## What energy step per collision follows from a low-pressure $\mathrm{SF_6}$ dissociation rate in argon?

I am modelling the thermal destruction of dilute $\mathrm{SF_6}$ in hot argon for an exhaust-gas treatment stage. The loss step in the model is

$$\mathrm{SF_6 + Ar \rightarrow SF_5 + F + Ar}$$

and the temperature is 1800 K. The values below are made for the exercise and rounded as data are. The first table gives the first-order loss coefficient $k$ at four argon densities $n$, all taken to lie in the low-pressure regime, where $k=k_0n$.

| $n$ / $\mathrm{cm^{-3}}$ | $k$ / $\mathrm{s^{-1}}$ |
|---|---|
| 2 × 10¹⁶ | 490 |
| 4 × 10¹⁶ | 930 |
| 6 × 10¹⁶ | 1440 |
| 8 × 10¹⁶ | 1890 |

The second table gives the rate coefficient $k_{sc}$ that strong collisions would produce, calculated at three temperatures.

| $T$ / K | $k_{sc}$ / $\mathrm{cm^3\,s^{-1}}$ |
|---|---|
| 1780 | 3.35 × 10⁻¹³ |
| 1800 | 4.00 × 10⁻¹³ |
| 1820 | 4.77 × 10⁻¹³ |

The $k_{sc}$ column has a common scale uncertainty of 20 %. The temperature, shared by all four runs, is uncertain by 20 K. Both are standard uncertainties.

I want the mean downward energy step $a$ of an exponential-down model. I assumed a Boltzmann population up to the dissociation threshold, counted the upward jumps across it, and found an efficiency $\beta=k_0/k_{sc}=a/(a+2k_BT)$. A colleague uses $\beta=[a/(a+k_BT)]^2$ instead. Which one should I invert, and how uncertain is the resulting $a$?

---

## Answer

Invert your colleague's expression. Molecules that cross the threshold are removed, so the population just below it is smaller than the Boltzmann population you assumed. The derivation below gives the size of that depletion, and the square comes with it.

### The model

Measure the internal energy $E$ from the threshold, so that molecules with $E>0$ can dissociate. The premises are:

- The density of states is constant near the threshold, over a depth large compared with $a$ and $k_BT$. The calculation extends this range to $E\to-\infty$.
- At low pressure, a molecule that reaches $E>0$ dissociates before its next collision.
- The population below the threshold is quasi-steady, and recombination is left out.
- The fraction of molecules near or above the threshold is small, so the total $\mathrm{SF_6}$ density fixes the Boltzmann population $Ae^{-E/k_BT}$ found far below it.

Collisions occur at frequency $\omega$, proportional to $n$. The probability density for a transition from $E'$ to $E$ is

$$P(E,E')=\frac{1}{a+b}\begin{cases}e^{-(E'-E)/a}, & E<E'\\ e^{-(E-E')/b}, & E>E'\end{cases}$$

The mean size of a downward step, averaged over downward collisions, is $a$. Detailed balance with a constant density of states fixes the upward steps:

$$\frac1b=\frac1a+\frac1{k_BT},\qquad b=\frac{a\,k_BT}{a+k_BT}.$$

### The population below the threshold

Let $g(E)$ be the steady population per unit energy. For $E<0$, gain and loss balance when $(a+b)g=U+D$, with

$$U(E)=\int_{-\infty}^{E}e^{-(E-E')/b}g(E')\,dE',\qquad D(E)=\int_E^0e^{-(E'-E)/a}g(E')\,dE'.$$

Differentiation gives $U'=g-U/b$ and $D'=-g+D/a$. Hence

$$(a+b)g'=\frac Da-\frac Ub.$$

Differentiate once more and eliminate $U$ and $D$ with the two relations for $g$ and $g'$. The terms in $g$ cancel, which leaves

$$g''=\left(\frac1a-\frac1b\right)g'=-\frac{g'}{k_BT}.$$

The solution that joins the Boltzmann population far below the threshold is

$$g(E)=A\left(e^{-E/k_BT}-c\right).$$

The constant $c$ follows from the edge. At $E=0$ the integral $D$ vanishes, so $(a+b)g(0)=U(0)$ and $(a+b)g'(0)=-U(0)/b$. Together these give $g'(0)=-g(0)/b$, and therefore

$$1-c=\frac{b}{k_BT}=\frac{a}{a+k_BT}.$$

This is the ratio of the population at the threshold to its Boltzmann value.

### The rate and the square

The rate of jumps across the threshold, per unit volume, is

$$R=\frac{\omega}{a+b}\int_{-\infty}^0dE'\,g(E')\int_0^\infty dE\,e^{-(E-E')/b}
=\frac{\omega b}{a+b}U(0)=\omega b\,g(0).$$

With $g(0)=Ab/k_BT$ this becomes $R=\omega Ab^2/k_BT$.

A strong collision redistributes the molecule over the Boltzmann distribution whatever its previous energy. At the same collision frequency the rate is then

$$R_{sc}=\omega A\int_0^\infty e^{-E/k_BT}\,dE=\omega A\,k_BT.$$

The ratio is

$$\boxed{\beta=\frac{R}{R_{sc}}=\left(\frac{b}{k_BT}\right)^2=\left(\frac{a}{a+k_BT}\right)^2}$$

One factor $b/k_BT$ comes from the depleted population at the threshold. The other comes from the mean upward step $b$, which replaces $k_BT$.

Your estimate corresponds to $c=0$. The same integral then gives $\omega A\,ab/(a+b)$, and division by $R_{sc}$ reproduces your $a/(a+2k_BT)$. The correct rate is smaller than this by the factor $1-c^2$.

### Inferring the step

For equal, independent errors in $k$ and error-free densities, the least-squares line through the origin has the slope

$$k_0=\frac{\sum_i n_ik_i}{\sum_i n_i^2},\qquad
\sigma_{k_0}^2=\frac{\sum_i(k_i-k_0n_i)^2}{3\sum_i n_i^2}.$$

The 3 is the number of data points minus the one fitted parameter. The data give $k_0$ = 2.37 × 10⁻¹⁴ $\mathrm{cm^3\,s^{-1}}$ with a relative standard error of 0.68 %. Division by $k_{sc}$ gives $\beta$ = 0.0593.

Write $q=\sqrt\beta$. Solving the boxed result for $a$ yields

$$a=k_BT\,\frac{q}{1-q}.$$

Here $q$ = 0.243 and $k_BT$ = 155 meV, so **$a$ = 49.9 meV**. Your formula would have returned $2k_BT\beta/(1-\beta)$ = 19.6 meV from the same data.

Your colleague's curve lies below yours, so it reaches the measured efficiency at a larger step. The figure plots $\beta$ against $a$ for both formulas at a fixed temperature of 1800 K, and the horizontal line marks the value from your data, $\beta$ = 0.0593.

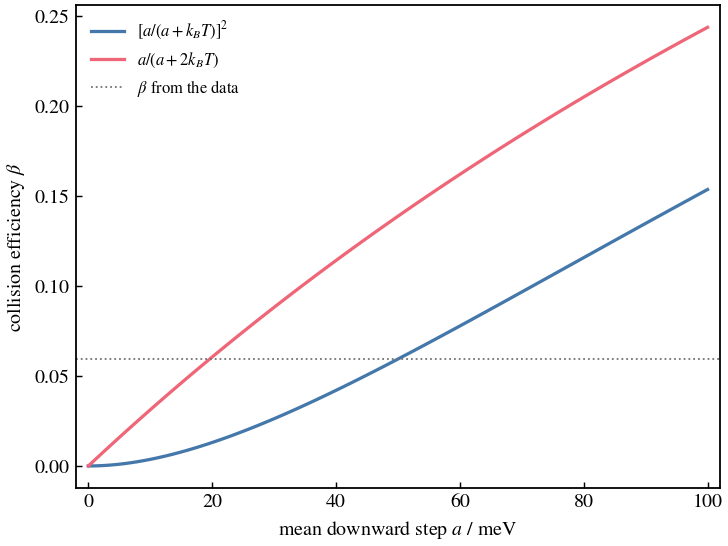

The value of $q$ also gives the depletion: in this model, the population at the threshold is 24.3 % of its Boltzmann value.

### How the errors carry through

Let $r=a/k_BT=q/(1-q)$. At fixed temperature, the logarithmic derivative of the inversion formula is

$$\frac{d\ln a}{d\ln\beta}=\frac{1}{2(1-q)}=\frac{1+r}{2}.$$

For these data the factor is 0.661. It applies to a relative error in $k_0$ and, with the opposite sign, to one in $k_{sc}$.

A temperature error acts twice. It changes the prefactor $k_BT$, and it changes the $k_{sc}$ with which the measured $k_0$ is compared. The outer rows of your second table give the local exponent

$$m=\frac{d\ln k_{sc}}{d\ln T}\approx\frac{\ln(k_{sc,3}/k_{sc,1})}{\ln(T_3/T_1)},$$

where 1 and 3 number the rows. Its value is 15.9. The measured $k_0$ stays fixed when a different temperature is assigned to the runs, so $d\ln\beta=-m\,d\ln T$ and

$$\frac{d\ln a}{d\ln T}=1-\frac{m(1+r)}{2}.$$

This equals −9.51. Assigning too high a temperature therefore makes the inferred step too small.

| Source | Relative standard error in $a$ |
|---|---|
| Scatter of the four runs | 0.45 % |
| Scale of $k_{sc}$ | 13.2 % |
| Temperature | 10.6 % |
| Combined | 16.9 % |

The last row adds the three contributions in quadrature, which takes them as independent and treats them to first order. The scale of $k_{sc}$ contributes most and the scatter least.

A finite change shows the curvature that the first-order treatment omits. Raising $k_{sc}$ by 20 % moves $a$ to 44.3 meV, while lowering it by the same percentage moves $a$ to 58.0 meV. The upward shift of $a$ is the larger one.

### Converting to the mean over all collisions

If your code asks for the mean energy change over *all* collisions, $a$ is the wrong input. Upward steps partly cancel downward ones:

$$\langle\Delta E\rangle=\frac{b^2-a^2}{a+b}=b-a=-\frac{a^2}{a+k_BT}=-k_BT\,\frac{\beta}{1-\sqrt\beta}.$$

Your data give $\langle\Delta E\rangle$ = −12.2 meV. Its magnitude responds to $\beta$ with the logarithmic factor $1+r/2$ in place of $(1+r)/2$. The temperature factor becomes $1-m(1+r/2)$. The same three sources then combine to a relative error of 30 %, larger than that of $a$.

### Result

Within the constant-density, exponential-down model, your data give

**$a$ = 50 ± 8 meV**

as the mean downward step at 1800 K, with the combined standard error from the table.